# Dead-time limit on proportional diameter control

A Czochralski puller trims its pull rate in proportion to the diameter error. The trim acts late, because the camera and the actuator both take time. This page derives the upper limit below which a positive gain lets the diameter settle, first from characteristic roots and then from an energy-like functional in the time domain.

## Model and result

Let $\delta(t)$ be the crystal diameter minus its set value, and let $u(t)$ be the pull-rate trim, positive for faster pulling. The model takes the diameter as an integrator of the trim, with an assumed constant $b>0$. Faster pulling makes the crystal thinner, so

$$\dot\delta(t)=-b\,u(t-\tau_a),\qquad u(t)=K\,\delta(t-\tau_c).$$

Here $\tau_a$ is the actuator delay and $\tau_c$ the camera delay. With $K>0$, a crystal that is too thick is pulled faster, which is negative feedback. The two delays enter through their sum $\tau=\tau_a+\tau_c>0$:

$$\dot\delta(t)=-Kb\,\delta(t-\tau).$$

Measure time in dead times, $s=t/\tau$, and write $y(s)=\delta(\tau s)$ and $a=Kb\tau$. A prime on $y$ denotes $d/ds$. Then

$$y'(s)=-a\,y(s-1). \tag{1}$$

A continuous history on $-1\le s\le 0$ fixes the later motion. The loop is called stable if $y(s)\to0$ for every such history.

**Result.** The loop is stable if and only if

$$0<Kb\tau<\frac{\pi}{2}.$$

At $Kb\tau=\pi/2$ the loop sustains a diameter oscillation of period $4\tau$.

## Route 1: characteristic roots

Inserting $y=e^{zs}$ into (1) gives

$$z+a\,e^{-z}=0. \tag{2}$$

For a linear retarded delay equation with constant coefficients, every solution tends to zero if and only if all characteristic roots have negative real part. With $z=\xi+i\eta$, equation (2) splits into

$$\xi=-a\,e^{-\xi}\cos\eta,\qquad \eta=a\,e^{-\xi}\sin\eta. \tag{3}$$

**Gains inside the range.** Let $0<a<\pi/2$ and suppose a root has $\xi\ge0$. Equation (2) gives $|z|=a\,e^{-\xi}\le a<\pi/2$, hence $|\eta|<\pi/2$ and $\cos\eta>0$. The first equation of (3) then makes $\xi$ negative, a contradiction. All roots therefore have $\xi<0$, and the loop is stable.

**Gains at or below zero.** For $a=0$, $z=0$ is a root. For $a<0$, the real function $z+a\,e^{-z}$ equals $a<0$ at $z=0$ and grows without bound as $z\to+\infty$, so it has a positive root. The loop is not stable in either case.

**Gains above the range.** For $0<\eta<\pi$, the equations (3) are solved by

$$\xi=-\eta\cot\eta,\qquad a=\frac{\eta}{\sin\eta}\,e^{-\eta\cot\eta}. \tag{4}$$

As $\eta$ runs from $\pi/2$ towards $\pi$, this $a$ runs continuously from $\pi/2$ to infinity. Every $a>\pi/2$ is thus reached at some $\eta$ between $\pi/2$ and $\pi$, where $\cot\eta<0$ and $\xi>0$. The loop is unstable.

**The upper limit.** For $a=\pi/2$, a root with $\xi\ge0$ has $|\eta|\le\pi/2$, so $\cos\eta\ge0$. Equation (3) then requires $\xi=0$ and $\cos\eta=0$, which leaves $z=\pm i\pi/2$. Both values satisfy (2). They are simple roots, because the derivative of (2) is $1-a\,e^{-z}=1+z\neq0$ there. A retarded equation has finitely many roots to the right of any vertical line, so the other roots stay a finite distance to the left of the imaginary axis. Hence

$$y(s)=A\cos\!\left(\frac{\pi s}{2}+\varphi\right)+\text{(exponentially decaying part)},$$

where the history sets $A$ and $\varphi$. If $A\neq0$, the lasting motion has period 4 in $s$, which is $4\tau$ in time.

## Route 2: a functional that cannot grow

This route uses no exponential trial solution. Define, over the last dead time,

$$Q(s)=\int_{s-1}^{s}\left[y'(r)^2-a^2y(r)^2\right]dr+2a\,y(s)\,y(s-1).$$

Differentiation gives

$$Q'=y'(s)^2-a^2y(s)^2-y'(s-1)^2+a^2y(s-1)^2+2a\,y'(s)\,y(s-1)+2a\,y(s)\,y'(s-1).$$

Put $y'(s)=-a\,y(s-1)$. The terms in $y(s-1)^2$ have coefficients $a^2+a^2-2a^2=0$, and the rest is a square:

$$Q'(s)=-\left[y'(s-1)-a\,y(s)\right]^2\le0. \tag{5}$$

For $s>1$, (1) also holds one dead time earlier, so

$$Q'(s)=-a^2w(s)^2,\qquad w(s)=y(s)+y(s-2). \tag{6}$$

**Inside the range, $Q$ bounds the error.** Let $0<a<\pi/2$ and $s\ge1$. Write $p=y(s-1)$, $q=y(s)$ and let $x$ run from 0 to 1 across the window. Split $y=h+k$, where

$$h(x)=\frac{p\sin a(1-x)+q\sin ax}{\sin a}$$

has the same end values as $y$. Then $k$ vanishes at both ends. Since $h''=-a^2h$, integration by parts removes the cross term between $h$ and $k$. Wirtinger's inequality gives $\int_0^1(k'^2-a^2k^2)\,dx\ge(\pi^2-a^2)\int_0^1k^2\,dx\ge0$. The remaining part is

$$\int_0^1(h'^2-a^2h^2)\,dx=\big[hh'\big]_0^1=\frac{a}{\sin a}\left[(p^2+q^2)\cos a-2pq\right].$$

Adding $2apq$ and using $2pq\le p^2+q^2$ yields

$$Q\ge\frac{a}{\sin a}\,(\cos a+\sin a-1)\,(p^2+q^2).$$

The bracket with $\cos a+\sin a$ is positive, because $(\cos a+\sin a)^2=1+2\sin a\cos a>1$. As $Q$ cannot grow, $y$ stays bounded.

**The error dies out.** Integrating (6) and using $Q\ge0$ shows that $\int w^2\,ds$ is finite. By (1), $y'$ is bounded too, so $w$ has a bounded derivative for $s>2$. Barbalat's lemma gives $w\to0$. Differentiating (1) gives

$$y''(s)=a^2y(s-2)=-a^2y(s)+a^2w(s).$$

Solve this driven oscillator backwards over one dead time, with $-y'(s)/a=y(s-1)$:

$$y(s-1)=y(s)\cos a+y(s-1)\sin a+\varepsilon(s),$$

$$\varepsilon(s)=a\int_0^1\sin\!\big(a(1-\sigma)\big)\,w(s-\sigma)\,d\sigma\to0.$$

Thus $y(s-1)=\rho\,y(s)+o(1)$ with $\rho=\cos a/(1-\sin a)$, where $o(1)$ tends to zero. Applying this twice gives $y(s-2)=\rho^2y(s)+o(1)$, whereas $w\to0$ gives $y(s-2)=-y(s)+o(1)$. Subtraction leaves $(1+\rho^2)\,y(s)\to0$, so $y\to0$.

**Outside the range, $Q$ can start negative.** If $y\to0$, then $y'\to0$ by (1), and $Q\to0$. A history with $Q(0)<0$ excludes this, since (5) keeps $Q(s)\le Q(0)$. With $x=s+1$ on the history, two choices suffice:

- For $a>\pi/2$, take $y=\cos(\pi x/2)$. The end product vanishes, and $Q(0)=\pi^2/8-a^2/2<0$.
- For $a<0$, take $y=1$. Then $Q(0)=-a^2+2a<0$.

For $a=0$, a constant error stays constant.

**The upper limit.** At $a=\pi/2$, $y=\cos(\pi s/2)$ satisfies (1), so the loop does not settle. For any periodic solution, $Q$ is both periodic and non-increasing, hence constant. Equation (6) then gives $y(s)=-y(s-2)$, and $y''=-a^2y$ follows. Every nonzero periodic solution at the limit is therefore a sinusoid of angular frequency $\pi/2$ in $s$, with period $4\tau$ in time.

## Numbers for a puller with pull-rate trim

The total camera and actuator delay is 5 s. The model assumes $b=$ 0.5, a pure number: the rate of diameter loss divided by the pull-rate trim. The gain limit is

$$K_{\max}=\frac{\pi}{2b\tau},$$

which equals 0.628 s⁻¹ for this model. The period at the limit is 20 s.

The table follows one root of (4) at each gain. Its period is $2\pi\tau/\eta$, and its amplitude changes by the factor $e^{2\pi\xi/\eta}$ per period.

| $K$ (s⁻¹) | $Kb\tau$ | Period (s) | Amplitude factor per period |
|---|---|---|---|
| 0.2 | 0.500 | 40.8 | 0.00154 |
| 0.628 | $\pi/2$ | 20 | 1 |
| 0.8 | 2 | 18.8 | 1.91 |

At fixed $b$, doubling the total dead time halves the gain limit and doubles the period at the limit.

The diameter error dies out at $K=$ 0.2 s⁻¹, keeps oscillating at $K_{\max}$ and swings ever wider at $K=$ 0.8 s⁻¹. The curves are solutions of (1) for an error that was constant up to $t=0$, with $\tau=$ 5 s and $b=$ 0.5 held fixed.

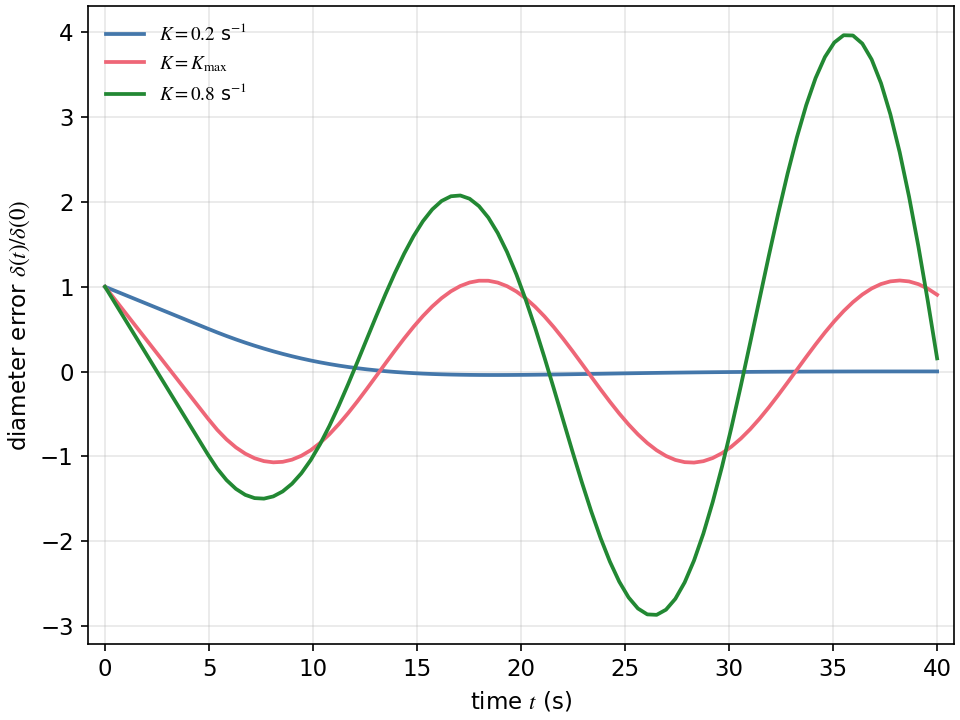

## What each route assumes

Both routes assume the same loop: a linear integrator with constant $b$, a constant pure delay $\tau$, a constant gain $K$, and no limit on the trim.

**Route 1** also assumes the spectral theorem for linear retarded equations, which turns root positions into a statement about every history. At the upper limit it uses the finite number of roots to the right of a vertical line. In return it gives the lasting motion for a general history.

**Route 2** assumes no spectral theorem. It uses Wirtinger's inequality to bound the error and Barbalat's lemma to show that the error vanishes. At the upper limit it identifies all periodic motions, but does not show that a general history approaches one.